Can elastic strain forbid grey tin from nucleating inside white tin?

I am modelling a tin solder joint stored at −20 °C. In my model the joint is white tin, the grey form has the lower free energy below a transition temperature T₀, and a piece of tin takes up more room when it turns grey. If I balance a free-energy gain proportional to volume against a cost proportional to interface area, I get a finite critical radius at every temperature below T₀.

But a grey particle in the interior has to push the surrounding metal aside. How do I calculate what that costs? Does it just raise the barrier, or can it remove the critical nucleus altogether? Could the particle avoid the cost by being very small, or by growing as a plate or a needle? I would like to see the whole derivation, with its assumptions.

Answer

It can remove the critical nucleus altogether. Under the premises below, a coherent grey particle with linear misfit e stores the elastic energy

w = Ee²/(1 − ν)

per unit of its own volume, where E is Young's modulus and ν is Poisson's ratio. This value depends on neither the size nor the shape of the particle. It therefore subtracts directly from the chemical driving energy per volume, Δg. If w ≥ Δg, every enlargement of the particle at fixed shape raises the free energy, and there is no barrier top to cross.

1. Premises and conventions

(P1) Both phases are homogeneous, isotropic and linearly elastic, with the same isothermal constants E > 0 and −1 < ν < 1/2. Strains are treated by the small-strain theory. All volumes, areas and positions refer to the unstressed white state.

(P2) A piece of white tin that turns grey while free of constraint expands by the same linear strain e > 0 in every direction. This stress-free strain is the misfit. The composition does not change.

(P3) The particle is coherent and the response is elastic. The displacement is continuous everywhere, including at the interface. There is no slip, no cracking, no cavity and no transport of atoms away from the particle.

(P4) The interface has a constant free energy γ > 0 per unit reference area, independent of strain and orientation. It then exerts no force of its own, and the traction across it is continuous.

(P5) The white matrix is unbounded, carries no external load and contains no other source of stress. The displacement vanishes far from the particle. The temperature T is uniform and fixed, and the body is in mechanical equilibrium for each size and shape of the particle.

(P6) The differences in molar enthalpy and molar entropy between the unstressed phases are independent of temperature, as are E, ν, e and the molar volume. White tin has the higher enthalpy, and the two unstressed phases are in equilibrium at T₀.

Tensile stress counts as positive. Repeated Cartesian indices are summed, ∂ᵢ is the derivative with respect to xᵢ, and δᵢⱼ is the Kronecker symbol. The function χ equals 1 in grey material and 0 in white material. The shear modulus μ, bulk modulus κ and Lamé constant λ are

μ = E/[2(1 + ν)],  κ = E/[3(1 − 2ν)],  λ = κ − 2μ/3.   (1)

By P1, both μ and κ are positive.

A displacement field uᵢ produces the total strain εᵢⱼ = (∂ᵢuⱼ + ∂ⱼuᵢ)/2, whose trace θ = εₖₖ is the dilatation. By P2 the part eχδᵢⱼ of this strain costs no stress. The elastic strain is the remainder,

ηᵢⱼ = εᵢⱼ − eχδᵢⱼ.   (2)

Hooke's law applies to the elastic strain: σᵢⱼ = ληₖₖδᵢⱼ + 2μηᵢⱼ. Inserting (2) and using 3λ + 2μ = 3κ gives

σᵢⱼ = λθδᵢⱼ + 2μεᵢⱼ − 3κeχδᵢⱼ.   (3)

The elastic energy per volume is φ = ½σᵢⱼηᵢⱼ. With the traceless part of the strain, dᵢⱼ = εᵢⱼ − θδᵢⱼ/3, it separates into a compression term and a shear term:

φ = ½κ(θ − 3eχ)² + μdᵢⱼdᵢⱼ.   (4)

Neither term can be negative.

2. The chemical driving energy

Let L > 0 be the molar enthalpy of white tin minus that of grey tin, and let Δs be the corresponding difference in molar entropy. The molar Gibbs energy of unstressed white tin then exceeds that of unstressed grey tin by L − TΔs. This difference vanishes at T₀, so Δs = L/T₀, and by P6 the same Δs applies at other temperatures.

Dividing by the molar volume Vₘ of the white phase gives the free energy released per volume transformed:

Δg = ℓ(1 − T/T₀),  with ℓ = L/Vₘ.   (5)

With this sign convention Δg is positive below T₀, where the grey phase is favoured.

Since there is no external load, no work is exchanged with the surroundings, and the Gibbs and Helmholtz energies of the body change by the same amount. The local free energy is that of the unstressed phase plus φ. Forming a grey region of volume V and interface area S therefore changes the free energy by

ΔG = −Δg V + W + γS,  with W = ∫φ dV.   (6)

The integral runs over particle and matrix together, because both are strained.

3. The elastic field of a spherical particle

Take a grey sphere of radius a centred at the origin, and look for a radial displacement u(r). Section 6 shows that no other coherent displacement field has a lower energy. With a prime for d/dr, the radial strain, the two equal tangential strains and the dilatation are

εᵣ = u′,  εₜ = u/r,  θ = u′ + 2u/r.

Here r and t label directions and are not summed. Equation (3) gives

σᵣ = λθ + 2μu′ − 3κeχ,
σₜ = λθ + 2μu/r − 3κeχ.   (7)

For a spherically symmetric stress, the equilibrium condition ∂ⱼσᵢⱼ = 0 reads

σᵣ′ + 2(σᵣ − σₜ)/r = 0.

Within either phase χ is constant, so the misfit term drops out of the derivative, and it also cancels in σᵣ − σₜ. What is left is

λθ′ + 2μ(u″ + 2u′/r − 2u/r²) = 0.

The bracket equals θ′, so the equation is (λ + 2μ)θ′ = 0. Since λ + 2μ = κ + 4μ/3 is positive, θ is constant within each phase. Writing θ = (r²u)′/r² and integrating once more shows that u is a sum of a term proportional to r and a term proportional to 1/r².

The displacement must be finite at the centre, which removes the 1/r² term inside. It must vanish far away, which removes the term in r outside. Hence

u = αr for r < a,  u = B/r² for r > a,   (8)

with two constants α and B still to be found.

Inside, all three principal strains equal α, and θ = 3α. Equation (7) gives a uniform hydrostatic stress, which defines the pressure p in the particle:

σᵣ = σₜ = 3κ(α − e) = −p.   (9)

Outside, εᵣ = −2B/r³ and εₜ = B/r³. These add to θ = 0, so the matrix is sheared without any change of volume, and

σᵣ = −4μB/r³,  σₜ = 2μB/r³.   (10)

Two conditions at r = a fix the constants. Continuity of displacement (P3) requires αa = B/a², so B = αa³. Continuity of the radial stress (P4) then requires

3κ(α − e) = −4μα,

which gives α = 3κe/(3κ + 4μ). From (1),

3κ + 4μ = E/(1 − 2ν) + 2E/(1 + ν) = 3E(1 − ν)/[(1 + ν)(1 − 2ν)].

The strain and the pressure of the particle are therefore

α = e(1 + ν)/[3(1 − ν)],   (11)

p = 4μα = 2Ee/[3(1 − ν)].   (12)

For the allowed range of ν, α lies between 0 and e. The particle expands, but by less than it would if it were free, and the shortfall e − α is its elastic compression. Neither α nor p contains the radius.

In terms of p, the matrix stresses (10) are σᵣ = −p(a/r)³ and σₜ = (p/2)(a/r)³. The matrix is compressed along the radius and stretched around the particle. Its largest shear stress, half the difference of these principal stresses, occurs at the interface:

τ = 3p/4.   (13)

Premise P3 includes the assumption that the matrix carries this shear stress without slip.

4. The stored energy

Inside the sphere the strain has no traceless part, and (4) reduces to

φ = ½κ(3α − 3e)² = (3/2)p(e − α),

where the second form uses p = 3κ(e − α) from (9). This density is uniform. With V = 4πa³/3 the particle holds

W(particle) = (3/2)p(e − α)V.   (14)

Outside, θ and χ are both zero, so the shear term of (4) is all that remains:

φ = μ(εᵣ² + 2εₜ²) = μ(4 + 2)B²/r⁶ = 6μα²a⁶/r⁶.

Integrate over spherical shells of volume 4πr²dr. The integral of 1/r⁴ from a to infinity is 1/(3a³), so

W(matrix) = 24πμα²a⁶/(3a³) = 6μα²V = (3/2)pαV,   (15)

where the last step uses p = 4μα. In the sum of (14) and (15) the terms in α cancel, leaving W = (3/2)peV. Inserting the pressure (12) gives

W = wV,  with w = Ee²/(1 − ν).   (16)

The matrix holds the fraction α/e = (1 + ν)/[3(1 − ν)] of this energy, and the particle holds the rest.

Equation (16) answers the question about small particles. The strains depend on position through r/a, so shrinking the particle leaves their magnitudes unchanged and shrinks the strained region in proportion to V. The elastic cost falls at the same rate as the chemical gain, and their ratio w/Δg is the same at every radius.

5. The exclusion criterion

Putting (16) into (6) gives the free energy of formation of a sphere,

ΔG(a) = (4π/3)a³(w − Δg) + 4πa²γ,   (17)

and its slope,

dΔG/da = 4πa²(w − Δg) + 8πaγ.   (18)

There are two cases.

If w < Δg, the cubic term of (17) is negative and overtakes the interface term at large radius. The slope (18) vanishes at the critical radius

a* = 2γ/(Δg − w).

At that radius the cubic term equals −(2/3) times the interface term, so the barrier is one third of the interface term:

ΔG* = (4π/3)γa*² = 16πγ³/[3(Δg − w)²].   (19)

A particle larger than a* lowers the free energy by growing. Setting w = 0 recovers the balance described in the question. Strain multiplies that critical radius by 1/(1 − w/Δg) and that barrier by the square of the same factor. Both diverge as w approaches Δg from below.

If w ≥ Δg, the first term of (18) is positive or zero and the second is positive. The free energy then rises with the radius for every a > 0. A grey sphere produced by a fluctuation lowers the free energy by shrinking, whatever size it has reached. No critical radius exists, and coherent elastic nucleation in the bulk is excluded. The condition is

Ee²/(1 − ν) ≥ Δg.   (20)

The interface energy does not appear in (20). A smaller γ lowers the barrier (19) where there is one, but no positive value of γ creates a critical radius when (20) holds.

The barrier top moves up and outward as w goes from 0 to Δg/4 and Δg/2, and at w = Δg it is gone: the free energy only rises, and any larger w makes it rise faster. The curves show (17) at fixed Δg and γ, with the radius in units of the strain-free critical radius a₀ = 2γ/Δg and the free energy in units of the strain-free barrier ΔG₀ = 16πγ³/(3Δg²). In these units they depend on w/Δg alone, so they hold for every γ.

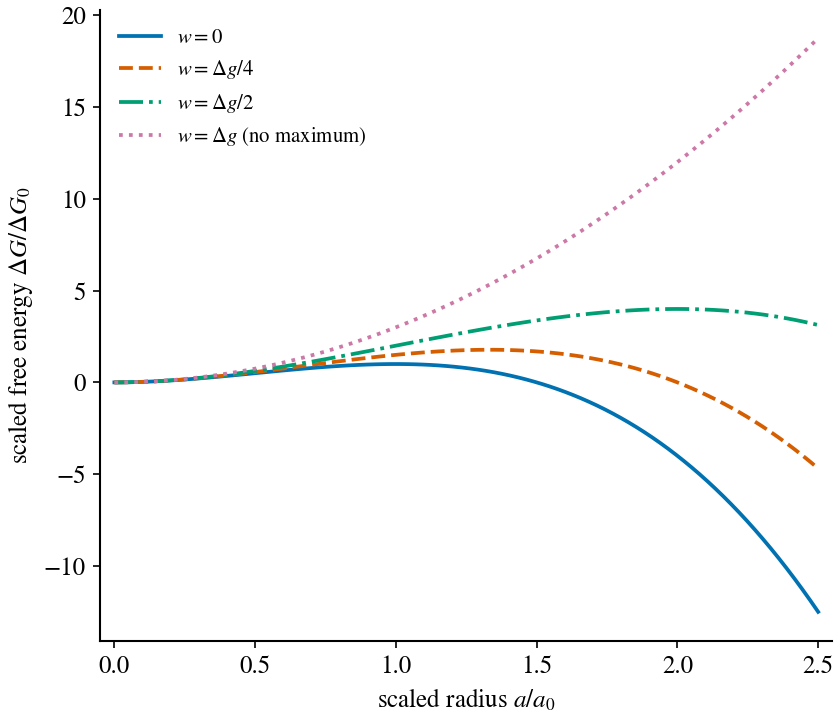

The criterion can be solved for the misfit. At a given temperature below T₀, nucleation is excluded for e ≥ e*, where

e* = √[(1 − ν)Δg/E].   (21)

It can also be solved for the temperature. By (5), the inequality Δg > w that is needed for a critical nucleus is equivalent to T < T*, where

T* = T₀(1 − w/ℓ).   (22)

Coherency thus moves the onset of nucleation down from T₀ by T₀w/ℓ. If w ≥ ℓ, then T* is zero or negative, and within P1 to P6 no amount of cooling produces a critical nucleus.

6. Other shapes store the same energy

Now let the grey material fill any bounded region with a smooth boundary, in one piece or in several. Keep the constant α of (11), and define a potential ψ as the solution of Poisson's equation

∇²ψ = 3αχ   (23)

that vanishes at infinity. This is the Newtonian potential of a uniform source filling the grey region. By the standard properties of that potential, its gradient is continuous everywhere and falls off at least as 1/r², and its second derivatives fall off at least as 1/r³.

Try the displacement uᵢ = ∂ᵢψ. It is continuous and vanishes at infinity, as P3 and P5 require. Its strain is εᵢⱼ = ∂ᵢ∂ⱼψ, so by (23) its dilatation is θ = 3α in the grey region and θ = 0 in the white region. Two conditions remain to be checked: equilibrium within each phase, and continuity of traction between them.

Within each phase, ∂ⱼεᵢⱼ = ∂ᵢ∇²ψ = ∂ᵢθ. Equation (3) then gives ∂ⱼσᵢⱼ = (λ + 2μ)∂ᵢθ, which is zero because θ is constant there.

At the interface, let nᵢ be the unit normal, and take each jump as the grey value minus the white value. Because ∂ᵢψ is continuous, its derivatives along the interface are continuous too. The jump of ∂ᵢ∂ⱼψ is therefore some vector times nⱼ. It is also symmetric in i and j, so that vector is parallel to the normal. Its trace is 3α by (23), so the jump in strain is 3αnᵢnⱼ. By (3), the jump in the traction σᵢⱼnⱼ is

[3α(λ + 2μ) − 3κe]nᵢ = [α(3κ + 4μ) − 3κe]nᵢ = 0,

where the last step uses the value of α found in section 3. The trial field is thus an equilibrium field for this shape.

To find its energy, insert (2) into φ = ½σᵢⱼηᵢⱼ and integrate:

W = ½∫σᵢⱼεᵢⱼ dV − ½e∫χσₖₖ dV.

The stress is symmetric and has no divergence, so σᵢⱼεᵢⱼ = ∂ⱼ(σᵢⱼuᵢ). Apply the divergence theorem to the first integral in each phase. The contributions from the two sides of the interface cancel, because displacement and traction are both continuous. On a distant sphere of radius r, the stress falls as 1/r³ and the displacement as 1/r² while the area grows as r², so that contribution tends to zero. The first integral vanishes, and

W = −½e∫χσₖₖ dV.   (24)

The energy is therefore fixed by the trace of the stress in the grey region. From (3) with θ = 3α and χ = 1, that trace is

σₖₖ = 3κ(3α − 3e) = −3p.

It is uniform and has the same value as in the sphere, even where the individual stress components vary from point to point. Equation (24) gives W = (3/2)peV = wV for every shape. This statement is the Bitter–Crum theorem.

No other coherent displacement stores less. Add to u any continuous, piecewise smooth field v that vanishes at infinity. Since φ is quadratic in the strain, W changes by two terms. The first is ∫σᵢⱼ∂ⱼvᵢ dV, which vanishes by the same use of the divergence theorem. The second is the integral of (4) evaluated with the strain of v and with e = 0, which cannot be negative. The equilibrium field is thus the minimum, and this also justifies the radial form adopted in section 3.

A flat grey layer of unlimited width gives a direct check. The unstrained matrix holds the total strain in the plane of the layer at zero, so both in-plane elastic strains equal −e. The layer is free to thicken, so the stress normal to it is zero. Hooke's law for equal biaxial stress then gives −Ee/(1 − ν) for each in-plane stress. The two directions contribute ½Ee²/(1 − ν) each, and their sum is again w.

For any grey region, (6) now becomes

ΔG = (w − Δg)V + γS.   (25)

When (20) holds, this is positive for a plate, a needle or a cloud of separate particles. Enlarging all lengths by a factor s turns it into (w − Δg)Vs³ + γSs², which has a positive derivative for every s > 0. No grey region can then be a stationary point of the free energy, so there is no critical nucleus of any shape.

7. A finite ball with a free surface

To apply the argument to a body of finite size, replace the unbounded matrix of P5 by a ball of radius b with a traction-free surface. Place the grey sphere at its centre, and assume that the energy of the outer surface does not change. Let Ω = 4πb³/3 be the volume of the ball and f = a³/b³ the grey fraction.

The field of section 3 has the radial stress −pf at r = b. To cancel it, add the uniform expansion u = Cr throughout the ball. Because both phases have the same stiffness, this adds the same hydrostatic stress 3κC everywhere and preserves both interface conditions. The outer surface is free of traction when 3κC = pf, and the pressure in the particle drops to p(1 − f).

Equation (24) still applies, since the boundary term now vanishes through the zero traction at r = b. It gives W = wV(1 − f), and with V = fΩ,

ΔG = Ωf[w(1 − f) − Δg] + 4πa²γ.   (26)

For f → 0 at fixed a this returns to (17). At f = 1 the elastic energy is zero and the grey–white interface has disappeared, so a completely grey ball lies lower than the white one by ΩΔg. Below T₀ the grey end state is favoured even when (20) holds; the criterion concerns the path to it.

For w > Δg, equation (26) is positive as long as f ≤ 1 − Δg/w. Its first term is a parabola in f with its maximum at f = (w − Δg)/(2w), and the interface term is positive. A centred particle that grows until it fills the ball must therefore cross a free energy of at least

ΔG(ball) = Ω(w − Δg)²/(4w).   (27)

This lower bound is proportional to the volume of the whole ball. It grows without limit as b → ∞, in agreement with the absence of a critical nucleus in the unbounded matrix.

8. Numerical illustration

Take bulk white tin at −20 °C, that is T = 253.15 K, and let the grey phase carry the full transformation misfit. The following are assumed parameters of a model tin, and the results belong to that model:

Young's modulus of both phases: E = 50 GPa
Poisson's ratio of both phases: ν = 0.35
Relative volume increase on free transformation: δ = 0.25
Equilibrium temperature: T₀ = 286 K
Molar enthalpy difference: L = 2 kJ/mol
Molar volume of the white phase: Vₘ = 16 cm³/mol

No value of γ is needed for the criterion.

The misfit is taken as the relative change in length of a freely transforming cube, so (1 + e)³ = 1 + δ and e = 0.0772. By (11), the embedded particle expands by α = 0.0535. By (12), it is under a pressure p = 3.96 GPa. By (13), premise P3 requires the matrix to carry a shear stress of 2.97 GPa elastically.

The stored energy per volume of grey tin, from (16), is

w = 459 MJ/m³,

of which 69.2 % resides in the matrix.

On the chemical side, ℓ = L/Vₘ = 125 MJ/m³ and the undercooling is T₀ − T = 32.85 K. Equation (5) gives

Δg = 14.4 MJ/m³.

The elastic cost is 31.9 times the chemical gain, so (20) is satisfied. Each unit of volume that turns grey raises the free energy by w − Δg = 444 MJ/m³ before any interface energy is counted. If the misfit is instead defined by the first-order relation 3e = δ, the stored energy is larger, 534 MJ/m³, and the conclusion is the same.

Equation (21) gives the threshold misfit e* = 0.0137, which is 17.7 % of the full misfit. Further cooling does not lift the exclusion: w is 3.67 times ℓ, so T* in (22) is negative.

For a solder ball of the same model tin with radius b = 0.1 mm, equation (26) shows that a centred grey core leaves the free energy above its starting value at least until it fills 96.9 % of the ball. The bound (27) on the barrier along that path is 4.51 × 10⁻⁴ J, or 1.29 × 10¹⁷ times the thermal energy kT, with k the Boltzmann constant.

In the unbounded model tin at −20 °C, with the full misfit and under P1 to P6, no coherent grey nucleus of any size or shape is critical, and elastic nucleation in the bulk is excluded.